# Purge protection against oxygen back-diffusion: limits and scaling

Oxygen at the outlet of a silane exhaust diffuses upstream against the nitrogen purge. At fixed molar purge flow and temperature, without buoyancy, in the continuum regime and with pressure uniform along the line, the attenuation of nonreacting oxygen is independent of line pressure.

## The protection exponent

Take a straight tube of radius $a$ and length $L$ in steady state, at uniform temperature $T$ and pressure $p$, without buoyancy. The coordinate $s$ runs upstream from the outlet, where the oxygen mole fraction $y$ is held at $y_0$. The carrier, nitrogen with dilute silane, is treated as one ideal gas with molar flow $\dot n$. The total molar concentration is $c=p/RT$, with $R$ the gas constant, and the mean purge speed is $u=\dot n/(\pi a^2c)$.

Oxygen moves by convection and by Fick diffusion with coefficient $D$. Assume first plug flow (a flat velocity profile) and no reaction. The upstream oxygen flux is

$$j=-cuy-cD\frac{dy}{ds}. \tag{1}$$

If nothing upstream removes oxygen, $j=0$, and integration gives

$$\frac{y(L)}{y_0}=e^{-\mathrm{Pe}},\qquad \mathrm{Pe}=\frac{uL}{D}=\frac{\dot nL}{\pi a^2\,cD}. \tag{2}$$

The kinetic theory of dilute gases gives $D\propto1/p$ at fixed temperature, so $cD$ does not depend on pressure. **At fixed molar flow, $u$ and $D$ both vary as $1/p$, and pressure cancels from the exponent.** If the volumetric flow at line conditions is fixed instead, $u$ is constant and $\mathrm{Pe}\propto p$.

## Dimensional analysis

Two more quantities describe reaction and rarefaction: a first-order rate constant $k$ for oxygen consumption, and the thermal speed $v=\sqrt{k_BT/m}$ of carrier molecules of mass $m$. We assume $k\propto p$, corresponding to a model rate law that is first order in silane at a fixed, uniform silane fraction.

The six quantities $u$, $D$, $L$, $a$, $k$ and $v$ involve two dimensions, length and time. Buckingham's theorem therefore gives four independent groups.

| Group | Definition | Scaling at fixed $\dot n$ and $T$ |
|---|---|---|
| Axial Péclet number | $\mathrm{Pe}=uL/D$ | $p^0$ |
| Radial Péclet number | $P=ua/D$ | $p^0$ |
| Damköhler number | $\mathrm{Da}=kD/u^2$ | $p^2$ |
| Knudsen number | $\mathrm{Kn}=D/(va)$ | $p^{-1}$ |

The length $D/v$ sets the scale of the mean free path, so the continuum premise is $\mathrm{Kn}\ll1$. Equivalently, $p\gg p_K$, where $p_K=pD/(va)$ is a constant of the line. In the next three sections oxygen is a trace species that leaves the flow unchanged.

## Axial Péclet number: weak and strong purge

For $\mathrm{Pe}\ll1$, equation (2) gives $y(L)/y_0=1-\mathrm{Pe}+\dots$, and oxygen fills the line. The crossover is at $\mathrm{Pe}=1$, where $L$ equals the decay length

$$\ell_0=\frac Du=\frac{\pi a^2cD}{\dot n}.$$

Each added length $\ell_0\ln10$ lowers the oxygen fraction tenfold.

If the upstream end is instead a perfect oxygen sink, $y(L)=0$ and $j$ is a nonzero constant. Equation (1) then gives

$$y=y_0\frac{e^{-s/\ell_0}-e^{-\mathrm{Pe}}}{1-e^{-\mathrm{Pe}}},\qquad j=\frac{cu\,y_0}{e^{\mathrm{Pe}}-1}.$$

A weak purge trims the diffusive ingress to $j=(cDy_0/L)(1-\mathrm{Pe}/2+\dots)$. A strong purge suppresses it to $j=cu\,y_0e^{-\mathrm{Pe}}(1+e^{-\mathrm{Pe}}+\dots)$. Since $cu$ and $\mathrm{Pe}$ are independent of pressure, so is this ingress.

## Radial Péclet number: the slow gas at the wall

Replace the plug by the fully developed laminar profile $2u(1-\rho^2)$, where $\rho$ is the radial distance divided by $a$. Inserting $y=f(\rho)e^{-\kappa s/a}$ into the convection–diffusion equation, with an impermeable wall, gives

$$f''+\frac{f'}{\rho}+\left[\kappa^2-2P\kappa(1-\rho^2)\right]f=0,\qquad f'(0)=f'(1)=0. \tag{3}$$

For $\kappa\ne0$, averaging over the cross-section, written $\langle\cdot\rangle$, yields the condition of zero net flux:

$$\left\langle\left[\kappa-P+P(2\rho^2-1)\right]f\right\rangle=0. \tag{4}$$

Far from the ends of a long tube, the smallest positive $\kappa$ sets the decay, and $\kappa L/a$ replaces $\mathrm{Pe}$ as the exponent. The single parameter in equation (3) is $P=\dot n/(\pi a\,cD)$, so **pressure independence survives the laminar profile**.

### Small $P$

At lowest order $f=1$ and $\kappa=P$. The next order of equation (3) gives $f=1+\kappa P(\rho^2/4-\rho^4/8)$. Because $\langle(2\rho^2-1)(\rho^2/4-\rho^4/8)\rangle=1/48$, equation (4) becomes

$$\kappa=P\left(1-\frac{P^2}{48}+\dots\right). \tag{5}$$

The leading correction weakens the protection.

### Large $P$

Oxygen now travels upstream in a thin layer at the wall. Define $q=(4P\kappa)^{1/3}$, $\xi=q(1-\rho)$ and $E=\kappa^2/q^2$. To first order in $1/q$, equation (3) reads

$$f_{\xi\xi}+(E-\xi)f=\frac1q\left(f_\xi-\frac{\xi^2}{2}f\right).$$

The decaying solution at zeroth order is the Airy function $f_0=\mathrm{Ai}(\xi-b)$, with $E=b$. The wall condition makes $-b$ the first zero of $\mathrm{Ai}'$, so $b$ = 1.019.

For the correction, multiply by $f_0$ and integrate over $\xi>0$, using

$$\int f_0^2\,d\xi=b\,f_0(0)^2,\qquad \frac{\int\xi^2f_0^2\,d\xi}{\int f_0^2\,d\xi}=\frac{8b^2}{15}+\frac1{5b}.$$

This gives $E=b-[3/(5b)+4b^2/15]/q$. Solving for $\kappa$,

$$\kappa=2b^{3/4}\sqrt P-\left(\frac{b^{3/2}}5+\frac9{20\,b^{3/2}}\right)+\dots \tag{6}$$

The leading terms of equations (5) and (6) cross at $P_\times=4b^{3/2}$, or 4.11. Well below this value the decay length $a/\kappa$ scales as $a^2/\dot n$. Well above it the scaling is $a^{3/2}/\sqrt{\dot n}$, so halving the decay length takes four times the flow instead of twice.

## Damköhler number: where pressure returns

With oxygen consumption in plug flow, the balance is $Dy''+uy'-ky=0$, where primes now denote $d/ds$. In a semi-infinite line the decaying solution is $y=y_0e^{-\gamma s}$, with

$$\gamma\ell_0=\frac{1+\sqrt{1+4\,\mathrm{Da}}}{2}. \tag{7}$$

For slow reaction, $\gamma\ell_0=1+\mathrm{Da}-\mathrm{Da}^2+\dots$, so the leading pressure correction grows as $p^2$. For fast reaction, $\gamma\ell_0=\sqrt{\mathrm{Da}}+1/2+\dots$, so $\gamma$ approaches $\sqrt{k/D}$, which is proportional to $p$. The leading terms cross at $\mathrm{Da}=1$.

Since $\gamma\ell_0\ge1$, the nonreacting profile is an upper bound on the oxygen fraction in this model. If the oxide deposits where it forms, its deposition rate follows $kcy$ and is concentrated within about $1/\gamma$ of the outlet.

## Numbers for a silane exhaust

Take a radius of 25 mm, a length of 0.5 m, a temperature of 300 K and an outlet oxygen fraction of 0.21. The purge is 50 sccm (cm³/min referred to 273.15 K and 1 atm), and the carrier mass is 28 amu. At 100 kPa we assume $D$ = 0.2 cm²/s and $k$ = 0.1 s⁻¹. The results belong to this model line.

| $p$ (kPa) | $u$ (mm/s) | $D$ (cm²/s) | Pe | Kn | Da | $\gamma\ell_0$ |
|---|---|---|---|---|---|---|
| 100 | 0.472 | 0.200 | 11.8 | 2.68 × 10⁻⁶ | 8.97 | 3.536 |
| 10 | 4.72 | 2 | 11.8 | 2.68 × 10⁻⁵ | 0.0897 | 1.083 |
| 1 | 47.2 | 20 | 11.8 | 2.68 × 10⁻⁴ | 8.97 × 10⁻⁴ | 1.001 |

All three pressures lie far above $p_K$ = 0.268 Pa. Without reaction, equation (2) gives the same upstream oxygen level at each, 1.56 ppm. Inverting it for a target of 1 ppm gives a purge of 51.9 sccm. At the tabulated flow, the reaction crossover $\mathrm{Da}=1$ falls at 33.4 kPa.

The next table varies the flow without reaction. Under the premises of fixed temperature, uniform pressure, no buoyancy, continuum diffusion and a plug or fully developed laminar profile, its entries are independent of $p$. The numerical $\kappa$ is a Galerkin solution of equation (3) in 20 Legendre polynomials of $2\rho^2-1$. The expansion column uses equation (5) in the first two rows and equation (6) in the last two. The lengths per tenfold attenuation are $a\ln10/P$ for plug flow and $a\ln10/\kappa$ for laminar flow.

| Purge (sccm) | $P$ | $\kappa$, numerical | $\kappa$, expansion | Plug length (mm) | Laminar length (mm) |
|---|---|---|---|---|---|
| 50 | 0.590 | 0.586 | 0.586 | 97.5 | 98.2 |
| 200 | 2.36 | 2.14 | 2.09 | 24.4 | 26.9 |
| 2000 | 23.6 | 9.15 | 9.21 | 2.44 | 6.29 |
| 20000 | 236 | 30.5 | 30.5 | 0.244 | 1.89 |

The crossover $P_\times$ corresponds to 348 sccm. At the lowest flow the plug exponent exceeds the laminar one by 0.72 %. At the highest flow it is 7.74 times the laminar one, so equation (2) understates the length needed per decade of attenuation by that factor.

The purge flow varies continuously in the figure, which shows $\kappa$ without reaction for the same line, with $a$ = 25 mm and $T$ = 300 K. The numerical laminar result follows the plug value $\kappa=P$ at low flow, bends away around the crossover at 348 sccm, and approaches the square-root law $2b^{3/4}\sqrt P$ from below. Because $P$ is independent of $p$ at fixed molar flow, the same curves hold at every pressure in the continuum regime.

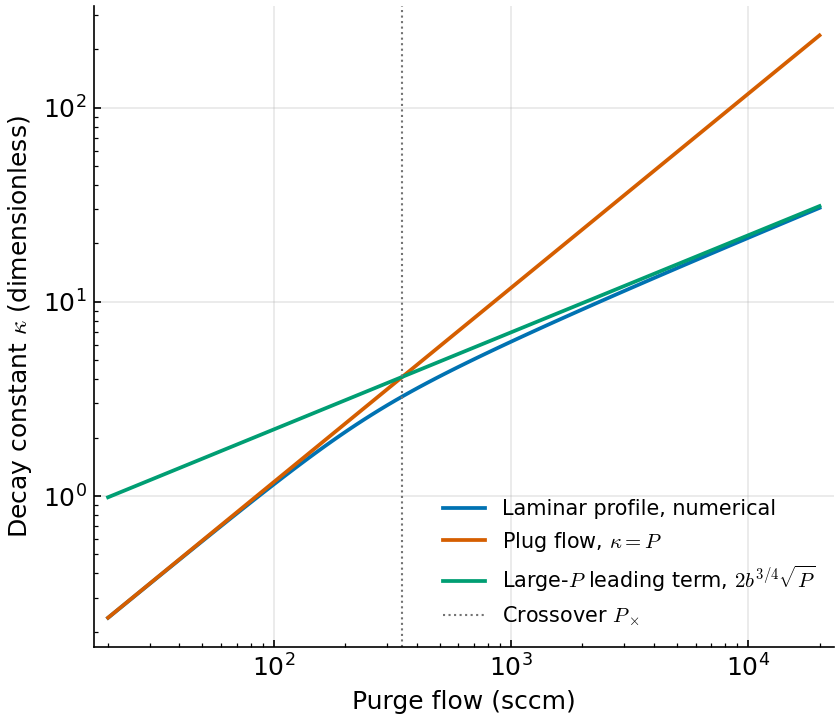

